## Appendix: Uniform film thickness and the sharp cutoff of zero-order desorption

The sharp cutoff of a zero-order desorption trace rests on the assumption that the film has the same thickness everywhere. This appendix drops that assumption and keeps all the others. A spread of thickness leaves the leading edge common, turns the vertical cutoff into a slope of finite width, and lowers the peak.

### Conventions and premises

The coverage $\theta$ counts layers in monolayers and is treated as a continuous variable. Layers bound directly to the substrate are left out of $\theta$. Wherever film is present, it evaporates at the zero-order rate

$$k(T)=\nu_0\,e^{-E/(RT)},$$

in monolayers per second, with $E$ the molar desorption energy, $R$ the gas constant, and $\nu_0$ and $E$ independent of temperature and thickness. The temperature is the same over the whole sample and rises as $T=\beta t$ with constant $\beta$. Atoms that leave do not return, and no material moves sideways between places of different thickness.

### Where the assumption enters

By the temperature $T$, a place that is still covered has lost the amount

$$Y(T)=\frac1\beta\int_0^T k(T')\,dT'=\frac{\nu_0}{\beta}\left[T\,e^{-E/(RT)}+\frac ER\,\mathrm{Ei}\!\left(-\frac{E}{RT}\right)\right],$$

where $\mathrm{Ei}(-z)=-\int_z^\infty e^{-s}\,ds/s$ for $z>0$. Differentiating the bracket returns $e^{-E/(RT)}$, and the bracket vanishes as $T\to0$.

If the initial thickness is $\theta_0$ everywhere, the whole film runs out at one temperature $T_c$, and the desorption rate is

$$r(T)=k(T)\,H\big(\theta_0-Y(T)\big),\qquad Y(T_c)=\theta_0,$$

with $H$ the unit step function. The initial coverage appears in the step alone. Traces of different $\theta_0$ therefore follow the same curve $k(T)$, and each drops to zero at its own $T_c$.

To obtain $T_c$ in closed form, define

$$L(T)=\frac{\nu_0RT^2}{\beta E}\,e^{-E/(RT)},\qquad \frac{dL}{dT}=\frac{k(T)}{\beta}\left(1+\frac{2RT}{E}\right).$$

Integration from zero gives

$$L(T)=Y(T)+\frac{2R}{\beta E}\int_0^T T'\,k(T')\,dT'.$$

The last term is positive, and it is at most $(2RT/E)\,Y(T)$ because $T'\le T$. Hence

$$\frac{L(T)}{1+2RT/E}\le Y(T)\le L(T). \tag{1}$$

To leading order in $RT/E$, the cutoff condition is thus

$$\theta_0=\frac{\nu_0RT_c^2}{\beta E}\,e^{-E/(RT_c)}.$$

The uniform thickness enters through the step function, which switches off the whole area at once.

### Dropping the assumption

Let $p(h)\,dh$ be the fraction of the area whose initial thickness lies between $h$ and $h+dh$, with mean $\theta_0$ and standard deviation $\sigma$. At temperature $T$, the places with $h>Y(T)$ are still covered. The rate averaged over the whole area is

$$\bar r(T)=k(T)\,S\big(Y(T)\big),\qquad S(y)=\int_y^\infty p(h)\,dh. \tag{2}$$

The step function has been replaced by the covered fraction $S$. Two consequences follow directly.

- **The leading edge stays common.** Until the thinnest place runs out, $S=1$ and $\bar r=k$.
- **The area under the trace stays fixed.** Since $dY=k\,dT/\beta$, the integral $\frac1\beta\int\bar r\,dT$ equals $\int_0^\infty S(y)\,dy=\theta_0$.

The first correction to the cutoff comes from the temperature $T_x(h)$ at which a place of thickness $h$ runs out. It obeys $Y(T_x)=h$, so that

$$\frac{dT_x}{dh}=\frac{\beta}{k(T_x)},\qquad \frac{d^2T_x}{dh^2}=-\frac{\beta^2E}{RT_x^2\,k(T_x)^2}.$$

The second relation uses $dk/dT=kE/(RT^2)$. Expansion about the mean thickness gives

$$T_x(h)=T_c+\frac{\beta}{k(T_c)}(h-\theta_0)-\frac{\beta^2E}{2RT_c^2\,k(T_c)^2}(h-\theta_0)^2+\dots \tag{3}$$

Here $T_c$ is the cutoff of a uniform film of thickness $\theta_0$. Introduce the temperature scale

$$\ell=\frac{RT_c^2}{E}.$$

The definition of $L$ gives $k(T_c)=\beta L(T_c)/\ell$. With (1) and $Y(T_c)=\theta_0$, this yields

$$\frac{\ell}{1+2RT_c/E}\le\frac{\beta\theta_0}{k(T_c)}\le\ell. \tag{4}$$

To leading order in $RT_c/E$, the linear term of (3) therefore spreads the cutoff over temperatures with standard deviation

$$\sigma_T=\ell\,\frac{\sigma}{\theta_0}.$$

The mean of the run-out temperatures changes in second order, because the linear term averages to zero:

$$\langle T_x\rangle-T_c=-\frac{\beta^2E\,\sigma^2}{2RT_c^2\,k(T_c)^2}.$$

To first order in the spread, the cutoff is broadened and its mean position is kept.

### A film with a thickness wedge

Let the thickness rise linearly across a rectangular sample from $\theta_0-w$ to $\theta_0+w$, and write $\delta=w/\theta_0<1$. Then $p=1/(2w)$ in this interval and $\sigma=w/\sqrt3$. With $T_\pm=T_x(\theta_0\pm w)$, equation (2) becomes

$$\bar r(T)=\begin{cases}k(T), & T\le T_-\\[4pt] k(T)\,\dfrac{\theta_0+w-Y(T)}{2w}, & T_-<T<T_+\\[6pt] 0, & T\ge T_+.\end{cases}$$

**Width of the cutoff.** The quadratic term of (3) is the same at both ends and cancels in the difference. To first order in $\delta$, and then to leading order in $RT_c/E$,

$$T_+-T_-=\frac{2w\beta}{k(T_c)}\simeq2\delta\,\frac{RT_c^2}{E}. \tag{5}$$

**Position of the peak.** Between $T_-$ and $T_+$ the logarithmic slope is

$$\frac{d\ln\bar r}{dT}=\frac{E}{RT^2}-\frac{k(T)}{\beta\,[\theta_0+w-Y(T)]}.$$

The upper bound in (1) means $k/\beta\ge EY/(RT^2)$. The slope is therefore negative whenever $Y>(\theta_0+w)/2$. Beyond $T_-$ the loss exceeds $\theta_0-w$, so this condition is met throughout the interval if $\theta_0-w\ge(\theta_0+w)/2$, that is, if $\delta\le1/3$. For such wedges the peak lies at $T_-$, where the thinnest place runs out. Inserting the peak temperature into $Y(T_c)=\theta_0$ as if it were $T_c$ returns the thickness $\theta_0-w$, which is too small by the fraction $\delta$.

**Height of the peak.** Along the run-out temperatures, $dk/dh=(dk/dT)(dT_x/dh)=\beta E/(RT_x^2)$. To first order in $w$,

$$\frac{k(T_-)}{k(T_c)}=1-\frac{\beta E\,w}{RT_c^2\,k(T_c)}\simeq1-\delta, \tag{6}$$

where the last form is again the leading order in $RT_c/E$.

**Recovering the mean and the spread.** At $T_c$ half of the area is still covered, so $\bar r(T_c)=k(T_c)/2$ without any expansion. The mean thickness thus belongs to the temperature at which the trace has fallen to half of the extrapolated leading edge. Let $T_{3/4}$ and $T_{1/4}$ be the temperatures at which the ratio $\bar r/k$ equals $3/4$ and $1/4$. They belong to the thicknesses $\theta_0-w/2$ and $\theta_0+w/2$, and (3) gives to first order

$$\delta=\frac{k(T_c)}{\beta\theta_0}\,\big(T_{1/4}-T_{3/4}\big). \tag{7}$$

### Size of the correction for a thick Ag film on W(110)

A model film represents a thick Ag film evaporating from W(110). Its desorption energy $E=$ 270 kJ/mol and its prefactor $\nu_0=$ 10¹⁴ monolayers per second are assumed, so the results below belong to the model and are not measured properties of silver. The mean thickness is 50 monolayers and the heating rate is 2 K/s.

For uniform thickness, the integral condition $Y(T_c)=\theta_0$ gives $T_c=$ 1044.7 K. The leading-order condition $L(T)=\theta_0$ gives 1042.8 K. The second value is lower because $L\ge Y$. The scale of the broadening is $\ell=$ 33.6 K.

The table lists the cutoff for three assumed wedges. The columns $T_-$, $T_+$ and their difference come from solving $Y(T_\pm)=\theta_0\pm w$ numerically. The last two columns are the two forms of (5).

| $\delta$ | $T_-$ (K) | $T_+$ (K) | $T_+-T_-$ (K) | $2w\beta/k(T_c)$ (K) | $2\delta RT_c^2/E$ (K) |
|---|---|---|---|---|---|
| 0.05 | 1043.0 | 1046.2 | 3.17 | 3.16 | 3.36 |
| 0.1 | 1041.3 | 1047.7 | 6.35 | 6.33 | 6.72 |
| 0.2 | 1037.7 | 1050.5 | 12.8 | 12.7 | 13.4 |

The last column exceeds the one before it, as the upper bound in (4) requires.

A uniform film is compared in the figure with wedges of $\delta=$ 0.1 and 0.2, all with a mean thickness of 50 monolayers, a heating rate of 2 K/s and the $E$ and $\nu_0$ of the model. Each wedge follows the common leading edge until its thinnest place runs out, and the larger $\delta$ gives the lower peak and the wider slope. The two slopes cross at $T_c$, where the uniform film drops vertically to zero.

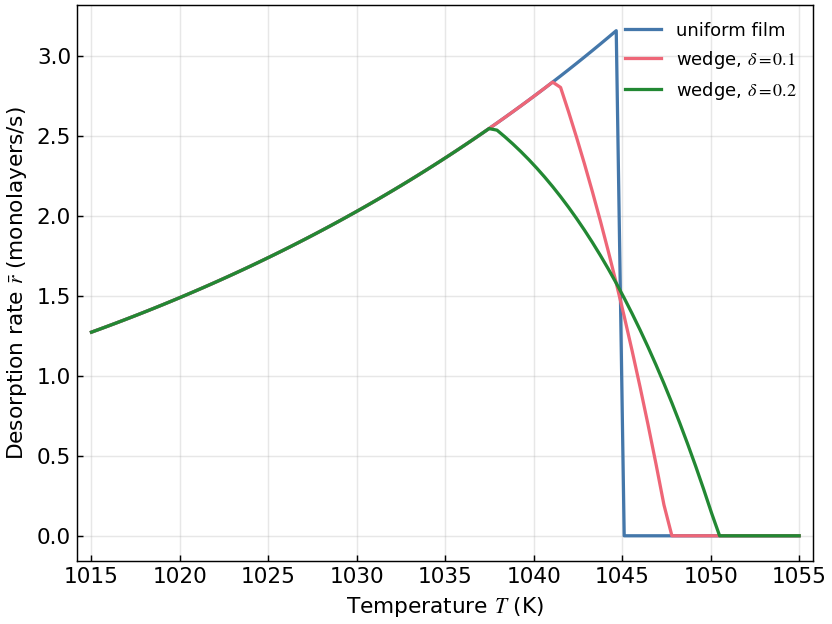

For the wedge with $\delta=$ 0.1, the vertical cutoff becomes a slope 6.35 K wide. The peak lies 3.32 K below $T_c$, and its height is 0.906 of $k(T_c)$. The first form of (6) gives 0.906 for this ratio. The mean run-out temperature lies 0.050 K below $T_c$, which is less than a tenth of the distance between the peak and $T_c$.

The same wedge tests the recovery of the spread. The ratio $\bar r/k$ passes $3/4$ at 1043.0 K and $1/4$ at 1046.2 K. Equation (7) then returns $\delta=$ 0.100.

The leading-order formula for $T_c$ errs by 1.91 K in this model, which is less than half the width of the slope for $\delta=$ 0.1. The two effects differ in kind. The error of the formula concerns the calculated position of a cutoff that stays vertical for a uniform film, whereas the wedge changes the shape of the trace itself.